\section*{The Pauli product identity and the squared kinetic operator}

\subsection*{The claim}

\textbf{Student.} A vector crossed with itself vanishes. If the product of two Pauli vectors is a dot product plus a cross product, the square of $\vec\sigma\cdot\vec\pi$ should contain no spin at all. Where does the Zeeman energy come from?

\textbf{Lecturer.} From the order of the factors, so we fix the conventions first. We use SI units and right-handed Cartesian axes, with $\epsilon_{xyz}=1$ and a sum over repeated Cartesian indices. The spin is $\vec S=\hbar\vec\sigma/2$, and a term written without a spin matrix carries the unit matrix. For vectors whose components may be operators we define
\begin{equation}
\vec a\cdot\vec b=a_ib_i,\qquad (\vec a\times\vec b)_k=\epsilon_{kij}a_ib_j ,
\label{eq:order}
\end{equation}
with $\vec a$ kept on the left. Suppose that every component of $\vec a$ and $\vec b$ commutes with every $\sigma_i$. The first claim is
\begin{equation}
(\vec a\cdot\vec\sigma)(\vec b\cdot\vec\sigma)=\vec a\cdot\vec b+i\vec\sigma\cdot(\vec a\times\vec b),
\label{eq:product}
\end{equation}
together with the traces over the spin space,
\begin{equation}
\mathrm{tr}(\sigma_i\sigma_j)=2\delta_{ij},\qquad \mathrm{tr}(\sigma_i\sigma_j\sigma_k)=2i\epsilon_{ijk}.
\label{eq:traces}
\end{equation}

\textbf{Student.} So the components of $\vec a$ need not commute with those of $\vec b$?

\textbf{Lecturer.} Nor with one another. By \eqref{eq:order} the $z$ component of $\vec a\times\vec a$ is the commutator $[a_x,a_y]$, which need not vanish. Take a particle of signed charge $q$ and momentum $\vec p=-i\hbar\nabla$ in a real vector potential $\vec A(\vec r)$, with $\vec B=\nabla\times\vec A$. Its kinetic momentum $\vec\pi=\vec p-q\vec A$ acts on the position dependence of the wave function and therefore commutes with $\vec\sigma$. The second claim is
\begin{equation}
(\vec\sigma\cdot\vec\pi)^2=\vec\pi^{\,2}-q\hbar\,\vec\sigma\cdot\vec B .
\label{eq:square}
\end{equation}
We shall derive all three equations twice, first from the algebra of angular momentum and then from explicit matrices acting on wave functions.

\subsection*{First route: the algebra of angular momentum}

\textbf{Student.} Then do the first without writing down a matrix. What do you start from?

\textbf{Lecturer.} From three Hermitian operators on a two-dimensional space that obey
\begin{equation}
[S_i,S_j]=i\hbar\,\epsilon_{ijk}S_k,\qquad \vec S^{\,2}=\tfrac34\hbar^2 .
\label{eq:algebra}
\end{equation}
The ladder theorem of angular momentum says that, in a multiplet with $\vec S^{\,2}=s(s+1)\hbar^2$, the operator $S_z$ has the eigenvalues $m_s\hbar$ with $m_s=-s,\dots,s$ in unit steps. Here $s=1/2$, so $\sigma_z$ has the eigenvalues $+1$ and $-1$.

\textbf{Student.} That is a statement about one axis. You need products of components along different axes.

\textbf{Lecturer.} Any real unit vector $\vec n$ can serve as the third axis of a right-handed orthonormal triad. The components of $\vec S$ along that triad obey \eqref{eq:algebra} again, because proper rotations preserve both $\epsilon_{ijk}$ and the sum of squares. Hence $\vec n\cdot\vec\sigma$ has the eigenvalues $\pm1$ for every $\vec n$. It is Hermitian, so it has a basis of eigenvectors, and its square leaves each of them unchanged:
\begin{equation}
(\vec n\cdot\vec\sigma)^2=1 .
\label{eq:unit}
\end{equation}
Taking $\vec n$ along an axis gives $\sigma_x^2=\sigma_y^2=\sigma_z^2=1$. Now take $\vec n$ along the bisector of two different axes $i$ and $j$. Then $(\sigma_i+\sigma_j)^2=2$. The two squares on the left already add up to $2$, so the mixed terms must cancel. Collecting both cases, and rewriting the commutator in \eqref{eq:algebra} in terms of $\vec\sigma$, we have
\begin{equation}
\sigma_i\sigma_j+\sigma_j\sigma_i=2\delta_{ij},\qquad
\sigma_i\sigma_j-\sigma_j\sigma_i=2i\epsilon_{ijk}\sigma_k .
\label{eq:pair}
\end{equation}
Half the sum of these equations is
\begin{equation}
\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k .
\label{eq:basic}
\end{equation}

\textbf{Student.} You obtained that with real numerical directions. Why may you put operators in their place?

\textbf{Lecturer.} Equation \eqref{eq:basic} no longer contains a direction; it is a relation among the three spin operators. Multiply it by $a_ib_j$ and sum. Since $b_j$ commutes with $\sigma_i$, the left side is $a_i\sigma_ib_j\sigma_j$. The right side is $a_ib_i+i\sigma_k\epsilon_{kij}a_ib_j$. At no step has $a_i$ passed $b_j$, so this is \eqref{eq:product} with the ordering \eqref{eq:order}.

\textbf{Student.} And how do you take a trace when you have no diagonal elements to add?

\textbf{Lecturer.} By the second relation in \eqref{eq:pair}, each $\sigma_k$ is a multiple of a commutator. In finite dimension a commutator has zero trace, because the trace is cyclic. Thus $\mathrm{tr}\,\sigma_k=0$, while the unit operator has trace $2$. The trace of \eqref{eq:basic} is then $2\delta_{ij}$. For three factors, apply \eqref{eq:basic} twice:
\begin{equation}
\sigma_i\sigma_j\sigma_k=\delta_{ij}\sigma_k+i\epsilon_{ijk}-\epsilon_{ijl}\epsilon_{lkr}\sigma_r .
\end{equation}
The first and last terms are traceless, and the middle term gives $2i\epsilon_{ijk}$. That proves \eqref{eq:traces}.

\textbf{Student.} My objection is still standing. You have to show that $\vec\pi\times\vec\pi$ is different from zero.

\textbf{Lecturer.} The components of $\vec p$ commute among themselves, and so do those of $\vec A$. The canonical commutation relation gives $[p_i,A_j]=-i\hbar\,\partial_iA_j$. Therefore
\begin{equation}
\begin{aligned}
[\pi_i,\pi_j]&=-q[p_i,A_j]-q[A_i,p_j]\\
&=iq\hbar(\partial_iA_j-\partial_jA_i)=iq\hbar\,\epsilon_{ijk}B_k .
\end{aligned}
\label{eq:picomm}
\end{equation}
The symbol $\epsilon_{kij}$ picks out the antisymmetric part of $\pi_i\pi_j$, and $\epsilon_{kij}\epsilon_{ijl}=2\delta_{kl}$, so
\begin{equation}
(\vec\pi\times\vec\pi)_k=\tfrac12\epsilon_{kij}[\pi_i,\pi_j]=iq\hbar B_k .
\end{equation}
Put $\vec a=\vec b=\vec\pi$ in \eqref{eq:product}. The cross product contributes $i\vec\sigma\cdot(iq\hbar\vec B)=-q\hbar\,\vec\sigma\cdot\vec B$, which is \eqref{eq:square}.

\subsection*{Second route: matrices and the product rule}

\textbf{Student.} Suppose I refuse the ladder theorem, the rotation argument and the commutator \eqref{eq:picomm}. Can you still get there?

\textbf{Lecturer.} Yes. This time we define $\vec\sigma$ by the matrices
\begin{equation}
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\label{eq:matrices}
\end{equation}
For any vector write $a_\pm=a_x\pm ia_y$. Then
\begin{equation}
\vec a\cdot\vec\sigma=\begin{pmatrix}a_z&a_-\\a_+&-a_z\end{pmatrix},
\end{equation}
and multiplying rows into columns, with each $a$ left of each $b$, gives
\begin{equation}
(\vec a\cdot\vec\sigma)(\vec b\cdot\vec\sigma)=
\begin{pmatrix}a_zb_z+a_-b_+&a_zb_--a_-b_z\\a_+b_z-a_zb_+&a_+b_-+a_zb_z\end{pmatrix}.
\end{equation}

\textbf{Student.} I see no cross product in those entries.

\textbf{Lecturer.} Call it $\vec w=\vec a\times\vec b$ and expand them, keeping the order:
\begin{equation}
\begin{aligned}
a_\mp b_\pm&=a_xb_x+a_yb_y\pm iw_z,\\
a_zb_--a_-b_z&=w_y+iw_x=iw_-,\\
a_+b_z-a_zb_+&=-w_y+iw_x=iw_+ .
\end{aligned}
\end{equation}
The product is therefore
\begin{equation}
(\vec a\cdot\vec\sigma)(\vec b\cdot\vec\sigma)=
\begin{pmatrix}\vec a\cdot\vec b+iw_z&iw_-\\iw_+&\vec a\cdot\vec b-iw_z\end{pmatrix},
\label{eq:entries}
\end{equation}
which is \eqref{eq:product} entry by entry. For numerical vectors the two diagonal elements add up to $2\,\vec a\cdot\vec b$. Next multiply \eqref{eq:entries} on the right by a third matrix $\vec d\cdot\vec\sigma$. Its diagonal elements cancel, so the part proportional to $\vec a\cdot\vec b$ has no trace. The rest is again a product of two factors:
\begin{equation}
\mathrm{tr}\bigl[(\vec a\cdot\vec\sigma)(\vec b\cdot\vec\sigma)(\vec d\cdot\vec\sigma)\bigr]
=i\,\mathrm{tr}\bigl[(\vec w\cdot\vec\sigma)(\vec d\cdot\vec\sigma)\bigr]
=2i\,(\vec a\times\vec b)\cdot\vec d .
\end{equation}
Choosing the vectors as unit vectors along the axes gives both traces in \eqref{eq:traces}.

\textbf{Student.} If you now set $\vec a=\vec b=\vec\pi$, you will need the commutator that I refused.

\textbf{Lecturer.} We differentiate a wave function instead. Let $\psi$ be a column of two twice continuously differentiable functions, and let $\vec A$ be continuously differentiable. Write $D=\vec\sigma\cdot\nabla$ and $M=\vec\sigma\cdot\vec A$, so that $\vec\sigma\cdot\vec\pi=-i\hbar D-qM$. Applying this twice gives
\begin{equation}
(\vec\sigma\cdot\vec\pi)^2\psi=-\hbar^2D^2\psi+q^2M^2\psi+iq\hbar\bigl[D(M\psi)+MD\psi\bigr].
\label{eq:expand}
\end{equation}
Mixed partial derivatives of $\psi$ are equal, so \eqref{eq:entries} gives $D^2\psi=\nabla^2\psi$. At each point $\vec A$ is a numerical vector, so $M^2=\vec A^{\,2}$. In $D(M\psi)$ the product rule lets the derivative fall either on $\vec A$ or on $\psi$:
\begin{equation}
D(M\psi)=\sigma_i\sigma_j(\partial_iA_j)\psi+\sigma_i\sigma_jA_j\,\partial_i\psi .
\end{equation}
Reduce each pair of matrices with \eqref{eq:entries}, and do the same for $MD\psi$:
\begin{equation}
\begin{aligned}
D(M\psi)&=(\nabla\cdot\vec A)\psi+i(\vec\sigma\cdot\vec B)\psi
+\vec A\cdot\nabla\psi-i\vec\sigma\cdot(\vec A\times\nabla)\psi,\\
MD\psi&=\vec A\cdot\nabla\psi+i\vec\sigma\cdot(\vec A\times\nabla)\psi .
\end{aligned}
\end{equation}

\textbf{Student.} Now there are terms that couple the spin to the gradient of $\psi$. Your claim has none.

\textbf{Lecturer.} They have opposite signs, because the matrix belonging to the derivative stands first in one line and second in the other. They cancel in the sum, and \eqref{eq:expand} becomes
\begin{equation}
\begin{aligned}
(\vec\sigma\cdot\vec\pi)^2\psi={}&\bigl[-\hbar^2\nabla^2+iq\hbar(\nabla\cdot\vec A)+2iq\hbar\,\vec A\cdot\nabla+q^2\vec A^{\,2}\bigr]\psi\\
&-q\hbar(\vec\sigma\cdot\vec B)\psi .
\end{aligned}
\end{equation}
Apply $-i\hbar\partial_j-qA_j$ twice to $\psi$ and sum over $j$: the product rule gives the operator in the square bracket. The bracket is thus $\vec\pi^{\,2}$, and we have \eqref{eq:square} again. The magnetic term is the part in which the derivative falls on the vector potential and forms its curl.

\subsection*{The Zeeman term}

\textbf{Student.} Neither derivation mentions a mass or a magnetic moment. How can they say anything about $g$?

\textbf{Lecturer.} We add a premise: a particle of mass $m$ has the Hamiltonian $H_P=(\vec\sigma\cdot\vec\pi)^2/2m$. By \eqref{eq:square},
\begin{equation}
H_P=\frac{\vec\pi^{\,2}}{2m}-\frac{q\hbar}{2m}\,\vec\sigma\cdot\vec B
=\frac{\vec\pi^{\,2}}{2m}-\frac{q}{m}\,\vec S\cdot\vec B .
\label{eq:pauli}
\end{equation}
Define $g$ by writing the spin energy as $-\vec\mu\cdot\vec B$ with $\vec\mu=g(q/2m)\vec S$. Comparison gives $g=2$.

\textbf{Student.} But without a field $(\vec\sigma\cdot\vec p)^2$ equals $\vec p^{\,2}$. Had I replaced $\vec p$ by $\vec\pi$ in $\vec p^{\,2}/2m$, I would have found no spin term.

\textbf{Lecturer.} Correct, and that is why the form of $H_P$ is a premise. You could also add the Hermitian, gauge-invariant term $-\kappa(q/2m)\vec S\cdot\vec B$ with any real $\kappa$ and obtain $g=2+\kappa$. The identity shows that $g=2$ follows when the field enters through $\vec\sigma\cdot\vec\pi$ and no further spin term is added.

\subsection*{Landau levels in a model of graphene}

\textbf{Student.} What does the square give me if the Hamiltonian is linear in the momentum?

\textbf{Lecturer.} Its spectrum. Define a model of a graphene sheet as follows. Independent electrons of charge $q=-e$, with $e>0$, move in the unbounded $xy$ plane in a uniform field $B>0$ along $z$. There are two uncoupled valleys $\tau=\pm1$, each with the Dirac Hamiltonian
\begin{equation}
H_\tau=v\,(\tau\sigma_x\pi_x+\sigma_y\pi_y),
\label{eq:dirac}
\end{equation}
where $v$ is a constant speed. The matrices \eqref{eq:matrices} here act on two sublattice amplitudes. The electron's own spin is a separate label, on which $H_\tau$ does not act.

\textbf{Student.} Then $\vec\sigma$ is no longer a spin. May you still use the identity?

\textbf{Lecturer.} The second route used the entries of the matrices and gave no meaning to the two components, so it applies. Put $\vec a=\vec b=(\tau\pi_x,\pi_y,0)$ in \eqref{eq:product}. The cross product points along $z$ and equals $\tau[\pi_x,\pi_y]=-i\tau e\hbar B$. Hence
\begin{equation}
H_\tau^2=v^2\bigl(\pi_x^2+\pi_y^2+\tau e\hbar B\,\sigma_z\bigr).
\label{eq:hsq}
\end{equation}
Introduce $c=(\pi_x-i\pi_y)/\sqrt{2e\hbar B}$. The same commutator gives
\begin{equation}
[c,c^\dagger]=1,\qquad \pi_x^2+\pi_y^2=e\hbar B\,(2c^\dagger c+1).
\end{equation}
This is a harmonic oscillator, with states $|N\rangle$ on which $c^\dagger c$ takes the values $N=0,1,2,\dots$ With $E_1=v\sqrt{2e\hbar B}$ we find
\begin{equation}
H_\tau^2=E_1^2\Bigl(c^\dagger c+\frac12+\frac{\tau\sigma_z}{2}\Bigr).
\label{eq:ladder}
\end{equation}
Since $\tau\sigma_z=\pm1$, the eigenvalues are $nE_1^2$ with $n=0,1,2,\dots$

\textbf{Student.} Squaring loses the sign of the energy. How do you know that both roots occur?

\textbf{Lecturer.} Return to \eqref{eq:dirac}, which now reads
\begin{equation}
H_+=E_1\begin{pmatrix}0&c\\c^\dagger&0\end{pmatrix},\qquad
H_-=-E_1\begin{pmatrix}0&c^\dagger\\c&0\end{pmatrix}.
\end{equation}
For $n\ge1$, the relations $c|n\rangle=\sqrt n\,|n-1\rangle$ and $c^\dagger|n-1\rangle=\sqrt n\,|n\rangle$ show that the two columns $(|n-1\rangle,\pm|n\rangle)/\sqrt2$ are eigenvectors of $H_+$ with energies $\pm\sqrt n\,E_1$. For $n=0$ there is the single column $(0,|0\rangle)$, which $H_+$ annihilates. Together these columns span the space. Exchanging the two components turns $H_+$ into $-H_-$, so the other valley has the same spectrum, with its zero mode on the other sublattice. The Landau levels are
\begin{equation}
E=\pm E_n,\qquad E_n=v\sqrt{2e\hbar Bn},\qquad n=0,1,2,\dots
\label{eq:levels}
\end{equation}

\textbf{Student.} One oscillator cannot describe motion in two dimensions. Where are the remaining states?

\textbf{Lecturer.} In the degeneracy. Choose $\vec A=(0,Bx,0)$ and a dependence $\exp(iky)$, periodic over a length $L$. Then $\pi_y=\hbar k+eBx$, so each $k$ has its own oscillator, centred at $x=-k\ell^2$ with $\ell=\sqrt{\hbar/eB}$. Successive values of $k$ differ by $2\pi/L$, and successive centres by $2\pi\ell^2/L$. Each level therefore holds one state per area $2\pi\ell^2$ for each valley and each direction of the electron's spin.

Take a field of 10~T and an assumed speed of 1000~km/s; the numbers that follow belong to this model. The magnetic length is $\ell$ = 8.11~nm, the area per state is 414~nm$^2$, and the levels of non-negative energy begin as follows.
\begin{center}
\begin{tabular}{ccc}
$n$ & $E_n$ (meV) & $E_{n+1}-E_n$ (meV)\\
\hline
0 & 0 & 114.7 \\
1 & 114.7 & 47.5 \\
2 & 162.3 & 36.5 \\
3 & 198.7 & 30.7
\end{tabular}
\end{center}
The spacing equals $E_1/(\sqrt{n+1}+\sqrt n)$ and so decreases with $n$.

\textbf{Student.} What would my mistake at the start have done to that table?

\textbf{Lecturer.} Dropping the cross product removes $\tau\sigma_z/2$ from \eqref{eq:ladder}. The smallest value of $|E|$ would be $E_1/\sqrt2$, or 81.1~meV, and the zero level would be lost. Compare \eqref{eq:hsq} with \eqref{eq:pauli}: the operator $H_+^2/2mv^2$ is the planar $H_P$ for charge $-e$. With $g=2$ the spin term shifts each oscillator level up or down by half the level spacing, and the downward shift cancels the zero-point term.

What does the cross product do to the levels at other fields? The figure shows $E_0$, $E_1$ and $E_2$ against $B$ for $v$ = 1000 km/s, together with the values $E_1\sqrt{N+1/2}$ for $N=0$ and $1$ that result from dropping it. These false levels lie between the true ones and both rise as $\sqrt B$; one level stays at zero energy in every field only because of the spin term in $H_\tau^2$.

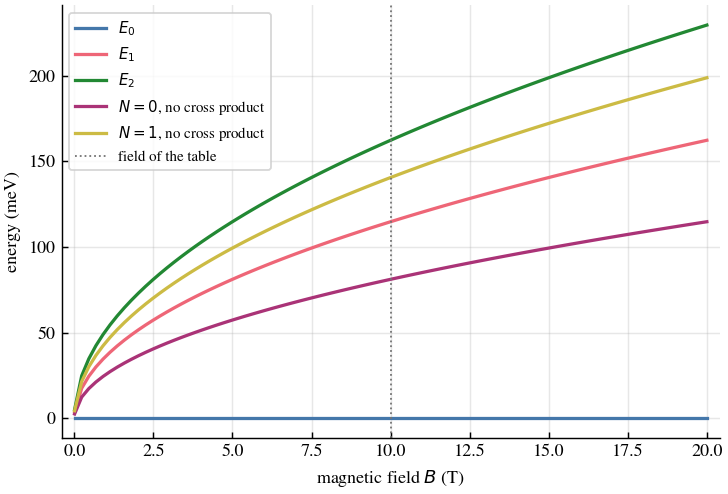

\textbf{Student.} Is that the Zeeman splitting of the electron's spin, then?

\textbf{Lecturer.} No, that term belongs to $H_\tau^2$ and acts on the sublattice amplitudes. To include the electron's spin, assume in addition the spin term of \eqref{eq:pauli} with the free-electron mass $m_e$. It commutes with $H_\tau$ and splits each level by $e\hbar B/m_e$. At our field that is 1.16~meV, or 1.01\% of the model's $E_1$.

\subsection*{What each route assumes}

\textbf{Student.} The commutation relations hold for any spin. Why does the first route not prove the identity for spin one?

\textbf{Lecturer.} It assumes three things about the spin: Hermitian operators, the commutation relations, and $s=1/2$. The last enters in \eqref{eq:unit}. For $s\ge1$ the eigenvalues $m_s^2\hbar^2$ of $(\vec n\cdot\vec S)^2$ take at least two different values; for spin one they are $0$ and $\hbar^2$. Equation \eqref{eq:product} with $\vec a=\vec b=\vec n$ requires that square to be a multiple of the unit operator, so no rescaling of $\vec S$ can satisfy it. The factor $2$ in the traces uses the dimension of the space as well. For the kinetic operator this route assumes the canonical commutation relation, on states where the operator products are defined. It needs no basis in the spin space.

\textbf{Student.} And the second route assumes the answer by choosing the right matrices.

\textbf{Lecturer.} It assumes the matrices \eqref{eq:matrices}, the representation $\vec p=-i\hbar\nabla$, and the differentiability of $\psi$ and $\vec A$ that we stated. It needs neither rotations nor an eigenvalue theorem. The choice of basis is harmless, since replacing each $\sigma_i$ by $U\sigma_iU^\dagger$, with a constant unitary matrix $U$, preserves products and traces. The handedness does matter: reversing the sign of one matrix reverses the sign of the cross-product term. The factor $\tau$ in \eqref{eq:hsq} is such a reversal.

\textbf{Student.} Could the two sets of premises describe different spin operators?

\textbf{Lecturer.} They describe the same ones up to a basis. Start from the first set and diagonalise $\sigma_z$. By \eqref{eq:pair}, $\sigma_x$ anticommutes with it and so has zero diagonal elements. It is Hermitian with unit square, so its other two elements are conjugate phase factors, which a change of phase of one basis vector turns into $1$. Then \eqref{eq:basic} fixes $\sigma_y=i\sigma_x\sigma_z$, and we have recovered \eqref{eq:matrices}. Conversely, \eqref{eq:entries} shows that these matrices satisfy \eqref{eq:algebra}.

\textbf{Student.} Both routes also require $\vec a$ and $\vec b$ to commute with $\vec\sigma$. Can that be dropped?

\textbf{Lecturer.} Try $\vec a=\vec b=\vec\sigma$. Since $\vec\sigma\cdot\vec\sigma=3$, the left side of \eqref{eq:product} is $9$. Since $\vec\sigma\times\vec\sigma=2i\vec\sigma$, the right side is $3-6=-3$. So it cannot be dropped, and for \eqref{eq:square} we met it by taking $\vec A$ to be a function of position with no spin matrices in it. Neither route assumes a uniform field or a gauge condition on $\nabla\cdot\vec A$. The value $g=2$ needs the further premise $H_P$, and the levels \eqref{eq:levels} need the model Hamiltonian \eqref{eq:dirac} in a uniform field.